# The fluorination threshold of an amorphous and a crystalline oxide

## The premises

**Student:** The claim is that crystallising an oxide raises the HF pressure needed to fluorinate it by the factor $\exp[g/(zRT)]$. I would have expected a Boltzmann factor with no $z$ in it. And how can a reaction that involves two gases give a result that contains no property of either? What is being assumed?

**Lecturer:** Start with the reaction. We take a cycle of thermal atomic layer etching to consist of an HF exposure, which converts oxide to fluoride, and a separate exposure to a ligand-exchange reagent, which carries the fluoride away. The threshold belongs to the first exposure. For a metal M in oxidation state $z$, counted per mole of metal, the reaction is

$$\mathrm{MO}_{z/2}(\mathrm{s})+z\,\mathrm{HF}(\mathrm{g})\;\longrightarrow\;\mathrm{MF}_z(\mathrm{s})+\frac{z}{2}\,\mathrm{H_2O}(\mathrm{g}). \tag{1}$$

Each side holds one metal atom, $z$ fluorine atoms, $z$ hydrogen atoms and $z/2$ oxygen atoms. Write $p$ for the partial pressure of HF, $w$ for that of water, $p^\circ$ for the standard pressure, $T$ for the absolute temperature and $R$ for the gas constant. The index $j$ is $a$ for the amorphous oxide and $c$ for the crystalline one. There are four premises.

1. The gas is an ideal mixture of HF monomers, water and an inert carrier. During an exposure the temperature and the total pressure are fixed, and the supply holds $p$ and $w$ at chosen positive values.
2. Oxide and fluoride are separate solid phases of fixed composition, and (1) is the sole reaction between them and the gas. Their molar Gibbs energies depend on temperature but not on the gas pressures or on the amount of solid. Surfaces and interfaces are assigned no energy.
3. The two oxides have the same composition and definite Gibbs energies $G_a$ and $G_c$ per mole of metal. No crystalline oxide forms in the amorphous sample during the exposure.
4. Both oxides give the same fluoride, with Gibbs energy $G_F$ per mole of metal.

The quantity $g$ is the Gibbs energy released by crystallisation, per mole of metal, at the temperature of the exposure:

$$G_c=G_a-g,\qquad g>0. \tag{2}$$

**Student:** I object to the third premise. If $g$ is positive, the amorphous oxide is not in equilibrium. How can you do equilibrium thermodynamics on it?

**Lecturer:** By treating it as a metastable phase. The premise forbids one process, crystallisation, and gives the amorphous solid a fixed structure with a definite Gibbs energy. The second law then applies to the process that remains allowed. It compares the Gibbs energy before and after a small amount of reaction (1), and that comparison does not require the starting solid to be the most stable form of the oxide.

## The Gibbs energy of fluorination

**Student:** Then show me where the pressures enter.

**Lecturer:** Through the chemical potentials of the gases. For a pure ideal gas at fixed temperature, $d\mu$ equals the molar volume times the change of pressure, and the molar volume is $RT$ divided by the pressure. In an ideal mixture each component has the chemical potential that it would have as a pure gas at its partial pressure. Integrating from the standard pressure gives

$$\mu_{\mathrm{HF}}=\mu^\circ_{\mathrm{HF}}+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'=\mu^\circ_{\mathrm{HF}}+RT\ln\frac{p}{p^\circ},\qquad \mu_{\mathrm{H_2O}}=\mu^\circ_{\mathrm{H_2O}}+RT\ln\frac{w}{p^\circ}. \tag{3}$$

The standard values depend on temperature and not on $p$ or $w$. Now take the sample together with a body of gas. With $n_j$ moles of metal in the oxide, $n_F$ in the fluoride and $n_i$ moles of gas species $i$, the total Gibbs energy is

$$G_{\mathrm{tot}}=n_jG_j+n_FG_F+\sum_i n_i\mu_i .$$

Let $d\xi$ moles of metal pass from oxide to fluoride. According to (1), $n_j$ falls by $d\xi$, $n_F$ rises by $d\xi$, the amount of HF falls by $z\,d\xi$ and the amount of water rises by $(z/2)\,d\xi$. Hence

$$dG_{\mathrm{tot}}=\Delta G_j\,d\xi,\qquad \Delta G_j=G_F+\frac{z}{2}\mu_{\mathrm{H_2O}}-G_j-z\mu_{\mathrm{HF}}. \tag{4}$$

**Student:** You differentiated the amounts and left the chemical potentials untouched. In a finite body of gas the reaction changes the partial pressures before the supply restores them. You have dropped $\sum_i n_i\,d\mu_i$.

**Lecturer:** That sum vanishes. For every gas species, the carrier included, $d\mu_i=RT\,dp_i/p_i$, and the ideal gas law gives $n_iRT/p_i=V$, the volume of the gas. With $P$ the total pressure,

$$\sum_i n_i\,d\mu_i=V\sum_i dp_i=V\,dP=0,$$

because $P$ is fixed. The solids add no such term, since by the second premise their molar Gibbs energies do not change. So (4) stands. Inserting (3) into it gives

$$\Delta G_j=\Delta G_j^\circ+RT\left[\frac{z}{2}\ln\frac{w}{p^\circ}-z\ln\frac{p}{p^\circ}\right], \tag{5}$$

where the standard Gibbs energy of reaction is

$$\Delta G_j^\circ=G_F+\frac{z}{2}\mu^\circ_{\mathrm{H_2O}}-G_j-z\mu^\circ_{\mathrm{HF}}. \tag{6}$$

At fixed temperature and total pressure the second law forbids a spontaneous increase of $G_{\mathrm{tot}}$. Fluorination, $d\xi>0$, is therefore downhill when $\Delta G_j<0$ and forbidden when $\Delta G_j>0$.

## The threshold

**Student:** Why should that give a threshold? I would expect a little fluoride at low pressure and more at high pressure.

**Lecturer:** A gradual change of the equilibrium amount would need $\Delta G_j$ to depend on how much fluoride is present. Equation (5) contains no such amount, because the solids are separate phases of fixed composition and the supply fixes $p$ and $w$. The sign of $\Delta G_j$ is thus the same for the first portion of oxide as for the last.

At fixed $w$ we have $\partial\Delta G_j/\partial\ln p=-zRT$, which is negative. So $\Delta G_j$ falls steadily from $+\infty$ to $-\infty$ as $\ln p$ runs over the real line, and it has a single zero. That zero defines the threshold $p_j^*$. Set (5) to zero and divide by $zRT$:

$$\ln\frac{p_j^*}{p^\circ}=\frac{\Delta G_j^\circ}{zRT}+\frac12\ln\frac{w}{p^\circ}.$$

Taking the exponential,

$$p_j^*=\sqrt{w\,p^\circ}\;\exp\!\left(\frac{\Delta G_j^\circ}{zRT}\right). \tag{7}$$

If we subtract from (5) its value at the threshold, which is zero, the standard term and the water term drop out and leave

$$\Delta G_j=-zRT\ln\frac{p}{p_j^*}. \tag{8}$$

Fluorination is downhill above $p_j^*$ and forbidden below it.

**Student:** Equation (7) has the standard pressure under a square root. A physical threshold cannot depend on a convention.

**Lecturer:** The dependence cancels. Replace $p^\circ$ by $\lambda p^\circ$, with $\lambda$ any positive number. By (3), each standard chemical potential rises by $RT\ln\lambda$. By (6), $\Delta G_j^\circ$ then changes by $(z/2-z)RT\ln\lambda=-(z/2)RT\ln\lambda$. The exponential in (7) gains the factor $\lambda^{-1/2}$ and the square root gains $\lambda^{1/2}$, so their product is unchanged.

## The shift on crystallisation

**Student:** Now bring in the crystal. Its Gibbs energy is lower, so why does anything go up?

**Lecturer:** Because the oxide is a reactant and enters (6) with a minus sign. Write (6) for both oxides at the same temperature and subtract. The standard chemical potentials of the gases are common to both, and by the fourth premise so is $G_F$. With (2), what remains is

$$\Delta G_c^\circ-\Delta G_a^\circ=G_a-G_c=g. \tag{9}$$

Now divide (7) for the crystal by (7) for the amorphous oxide, at the same water pressure. The square roots cancel, and the exponents subtract according to (9):

$$\boxed{\;\Lambda\equiv\frac{p_c^*}{p_a^*}=\exp\!\left(\frac{g}{zRT}\right)\;} \tag{10}$$

Since $g$ is positive, $\Lambda>1$, and the crystal needs the higher HF pressure. The properties of the gases and of the fluoride enter each threshold, but they enter both through the same factor. That is why the ratio contains none of them.

**Student:** I still want my Boltzmann factor. The equilibrium constant is $K_j=\exp(-\Delta G_j^\circ/RT)$, so it changes by $\exp(-g/RT)$, with no $z$.

**Lecturer:** It does, and (10) follows from that. Setting (5) to zero gives

$$K_j=\frac{(w/p^\circ)^{z/2}}{(p_j^*/p^\circ)^{z}},\qquad\text{so that}\qquad \frac{K_a}{K_c}=\left(\frac{p_c^*}{p_a^*}\right)^{z}=\exp\!\left(\frac{g}{RT}\right).$$

Your factor is $\Lambda^z$. In terms of energy, converting one mole of metal consumes $z$ moles of HF. To make up an extra cost $g$, the chemical potential of HF has to rise by $g/z$, and by (3) that rise equals $RT\ln\Lambda$.

**Student:** Then I can change your answer by doubling the equation. Written for $\mathrm{M_2O}_z$, it consumes $2z$ molecules of HF.

**Lecturer:** It also consumes two metal atoms, so the stabilisation per mole of reaction becomes $2g$. The exponent is $2g/(2zRT)$, the same as before. The rule is that the energy and the number of HF molecules must refer to the same amount of oxide. Our convention is one mole of metal for both.

## What is held fixed

**Student:** The reaction makes water, and the water pressure has vanished from (10). Why insist that it be fixed? Could I not leave the water out altogether?

**Lecturer:** It vanished because we gave it the same value for both oxides. By (7), each threshold is proportional to $\sqrt{w}$. As $w$ tends to zero, both thresholds tend to zero with their ratio unchanged, and any given HF pressure ends up above both. To place a chosen HF pressure between the thresholds you need a nonzero water pressure.

A different constraint also gives a different factor. Suppose that the water pressure is a fixed multiple of the HF pressure, $w=rp$. Then (5) becomes

$$\Delta G_j=\Delta G_j^\circ+\frac{z}{2}RT\ln\frac{r\,p^\circ}{p},$$

which vanishes at $p=r\,p^\circ\exp[2\Delta G_j^\circ/(zRT)]$. By (9), the ratio of the two thresholds at fixed $r$ is $\Lambda^2$. Raising the HF pressure now raises the pressure of a product as well, which halves the slope of $\Delta G_j$ against $\ln p$.

**Student:** And if I fix the HF pressure and vary the water?

**Lecturer:** Then solve (5) for $w$. Since $\Delta G_j$ increases with $w$, fluorination is downhill below the water pressure

$$w_j^*=\frac{p^2}{p^\circ}\exp\!\left(-\frac{2\Delta G_j^\circ}{zRT}\right),\qquad\text{with}\qquad \frac{w_c^*}{w_a^*}=\Lambda^{-2}. \tag{11}$$

Less water is needed to stop the fluorination of the crystal than to stop that of the amorphous oxide.

**Student:** You also fixed the temperature. May I read the temperature dependence straight from the $1/T$ in the exponent?

**Lecturer:** You have to let $g$ vary too. Write $g=h-Ts$, where $h$ and $s$ are the enthalpy and entropy of the amorphous oxide minus those of the crystal, per mole of metal. The relation $dG/dT=-S$ for each solid gives $dg/dT=-s$. Therefore

$$\frac{d\ln\Lambda}{dT}=\frac{1}{zR}\left(-\frac{s}{T}-\frac{g}{T^2}\right)=-\frac{h}{zRT^2}. \tag{12}$$

The size of the shift is set by the Gibbs energy of crystallisation, and its temperature slope by the enthalpy. If crystallisation releases heat, so that $h>0$, heating brings the ratio closer to one.

## Two metals, and a thin product layer

**Student:** Hafnium zirconium oxide has two metals. Surely an entropy of mixing is missing.

**Lecturer:** Let M stand for $\mathrm{Hf}_{1-x}\mathrm{Zr}_x$, with both metals in oxidation state $z=4$, and take the fluoride to inherit the metal ratio of the oxide. Reaction (1) then holds for the average metal atom. The Gibbs energy of the product is

$$G_F=(1-x)\,G_{\mathrm{HfF_4}}+x\,G_{\mathrm{ZrF_4}}+G_{\mathrm{mix}},$$

where $G_{\mathrm{mix}}$ is the Gibbs energy of mixing of the fluorides. By the fourth premise it has the same value for both starting oxides, so it cancels in (9) whatever that value is. Any mixing terms of the oxides are already part of $G_a$ and $G_c$. Their difference is contained in $g$, which must therefore be taken at the composition $x$.

**Student:** So the fourth premise does much of the work. What if the crystal gives a more stable fluoride?

**Lecturer:** Suppose that its fluoride lies lower by $f$ per mole of metal. The product enters (6) with a plus sign, so the right side of (9) becomes $g-f$, and the ratio of thresholds becomes $\exp[(g-f)/(zRT)]$. The shift disappears for $f=g$ and reverses for $f>g$. Equation (10) is the case $f=0$.

**Student:** My stronger objection is to the second premise. The fluoride in an etching cycle is meant to be a thin layer, and you have given its interfaces no energy.

**Lecturer:** Then put them in. Take a flat, continuous layer containing $n$ moles of metal per unit area, and let the interface energies be independent of $n$ and of the gas pressures. Making the layer removes the bare oxide surface, of Gibbs energy $\gamma_j$ per unit area. It creates an oxide–fluoride interface, $\gamma_{jF}$, and a fluoride surface, $\gamma_F$. The change of Gibbs energy per unit area is

$$n\,\Delta G_j+\Gamma_j,\qquad \Gamma_j=\gamma_F+\gamma_{jF}-\gamma_j. \tag{13}$$

There are now two questions to ask. The first is whether an existing layer can thicken. The derivative of (13) with respect to $n$ is $\Delta G_j$, so the thresholds for thickening are still (7), and their ratio is still (10).

The second is whether the whole layer lies lower in Gibbs energy than the bare surface. Insert (8) into (13) and set the result to zero. The break-even pressure is $\tilde p_j=p_j^*\exp[\Gamma_j/(nzRT)]$, and so

$$\frac{\tilde p_c}{\tilde p_a}=\exp\!\left[\frac{g+(\Gamma_c-\Gamma_a)/n}{zRT}\right]. \tag{14}$$

For layers of equal $n$, this agrees with (10) when $\Gamma_c=\Gamma_a$, and it tends to (10) as $n$ grows. An identical fluoride cancels $\gamma_F$ from the difference, but it does not cancel $\gamma_{jF}-\gamma_j$. Equal interface terms are thus a premise of their own. From here on we return to the four original premises.

## The selective window

**Student:** What does the shift do for etching?

**Lecturer:** It opens a range of HF pressures,

$$p_a^*<p<\Lambda\,p_a^*, \tag{15}$$

in which, by (8), fluorination of the amorphous oxide is downhill and fluorination of the crystal is forbidden. From (5) and (9), $\Delta G_c-\Delta G_a=g$ at any common pair of gas pressures. Inside the window the two margins, $-\Delta G_a$ and $\Delta G_c$, are therefore positive and add up to $g$. The smaller of them is greatest when they are equal. By (8) that happens at

$$p_m=\sqrt{p_a^*\,p_c^*},\qquad \Delta G_a=-\frac{g}{2},\qquad \Delta G_c=+\frac{g}{2}. \tag{16}$$

**Student:** Then I can defeat your window. Inside it, amorphous oxide goes downhill to fluoride. But $\Delta G_c$ is positive, so the fluoride can react with water and go downhill again, to crystalline oxide.

**Lecturer:** Both steps are downhill, as you say. Add them: the HF consumed in the first is returned in the second, and the water made in the first is used up in the second. The net change is amorphous oxide turning into crystal, with Gibbs energy $\Delta G_a-\Delta G_c=-g$. That is crystallisation by way of the fluoride, and the third premise excludes it together with the direct route. The window is a statement about samples that keep their structure during the exposure.

**Student:** One more attempt. I choose a ligand-exchange reagent whose reaction is very strongly downhill. Will it not pull the crystal through the whole cycle?

**Lecturer:** Take a reagent QL, in which a group Q carries an exchangeable ligand L, and let it react with the fluoride but not with the oxide:

$$\mathrm{MF}_z(\mathrm{s})+z\,\mathrm{QL}(\mathrm{g})\longrightarrow\mathrm{ML}_z(\mathrm{g})+z\,\mathrm{QF}(\mathrm{g}).$$

No oxide appears here, so this step has the same Gibbs energy for both samples. It can make the sum over the cycle negative even when $\Delta G_c$ is positive. But the exposures are separate. While HF is present, QL is absent, and its chemical potential does not enter (4). When QL arrives, the crystal has no fluoride to offer. Within the window, the model therefore removes nothing from the crystal, while it permits conversion and removal of the amorphous oxide. The amount removed per cycle is left open, because the premises contain no rate law: $\Lambda$ is a ratio of pressures and not of etch rates.

## A numerical illustration

**Student:** Then give me the window for hafnium zirconium oxide.

**Lecturer:** Take a model of $\mathrm{Hf}_{1/2}\mathrm{Zr}_{1/2}\mathrm{O}_2$, with $z=4$, at 280 °C, which is 553.15 K. Assume a crystallisation energy $g$ of 30 kJ/mol. Assume also that $\Delta G_a^\circ$ is −80 kJ/mol, at a standard pressure of 100 kPa. Both are assumed parameters per mole of metal, so the results belong to the model and are not measured properties of the material. Hold the water pressure at 1 Pa.

At this temperature $RT$ is 4.599 kJ/mol and $zRT$ is 18.40 kJ/mol. The exponent $g/(zRT)$ in (10) is 1.63, so the threshold rises by the factor $\Lambda$ = **5.11**. The ratio of equilibrium constants, $\Lambda^4$, is 681.

Equation (9) gives the standard Gibbs energy for the crystal, and (7) gives the two thresholds. For an exposure at an HF pressure of 10 Pa, (8) gives the Gibbs energies of reaction.

| Quantity | Amorphous | Crystalline |
|---|---|---|
| $\Delta G_j^\circ$ in kJ/mol | -80.0 | -50.0 |
| Threshold $p_j^*$ in Pa | 4.09 | 20.9 |
| $\Delta G_j$ during the exposure, in kJ/mol | -16.5 | 13.5 |

**Student:** You assumed two energies. Which of these results would survive a different choice of $\Delta G_a^\circ$?

**Lecturer:** The factor $\Lambda$, and the difference $g$ between the two entries in each energy row. By (7), changing $\Delta G_a^\circ$ at fixed $g$ multiplies both thresholds by the same number, so it moves the window along the axis of $\ln p$ without changing its width. With the values assumed, the window runs from 4.09 Pa to 20.9 Pa, and by (16) the margins are equal, at 15.0 kJ/mol each, when the HF pressure is 9.24 Pa. The exposure at 10 Pa lies inside the window: fluorination is downhill for the amorphous oxide and forbidden for the crystalline one.

A constant gap, the assumed $g$ of 30 kJ/mol, separates the two lines that (8) gives for $\Delta G_a$ and $\Delta G_c$ against the HF pressure on a logarithmic axis, at 280 °C and a water pressure of 1 Pa. Both fall with slope $-zRT$ against $\ln p$, so this gap puts the crystal's zero at a pressure higher by the factor $\Lambda$ = 5.11. Between $p_a^*$ and $p_c^*$ only the amorphous line is below zero, and at $p_m$ the two lie equally far from zero.

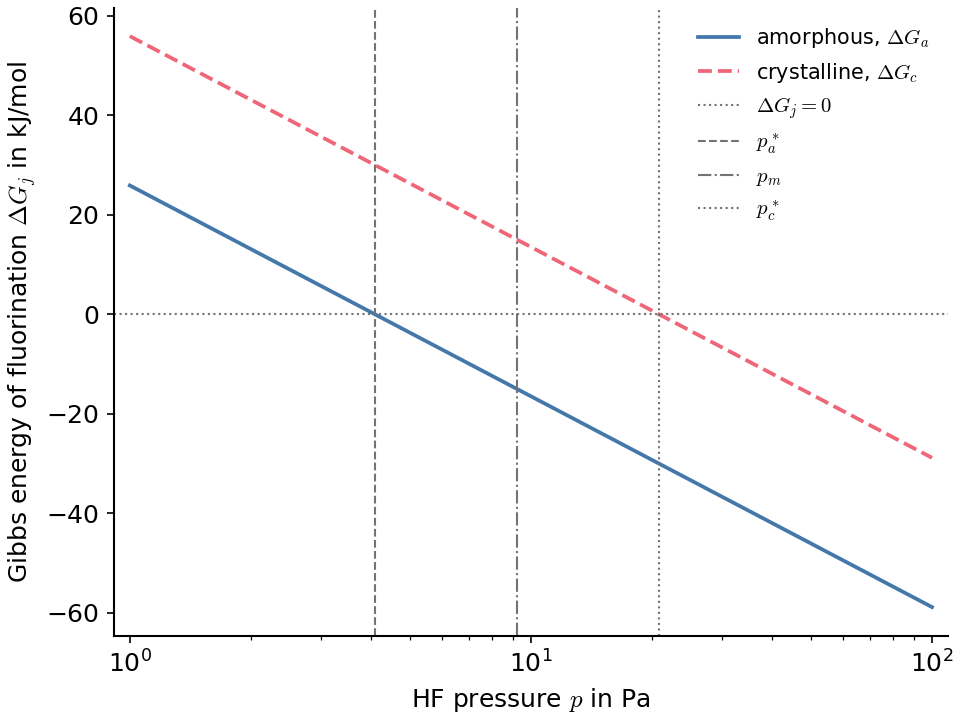

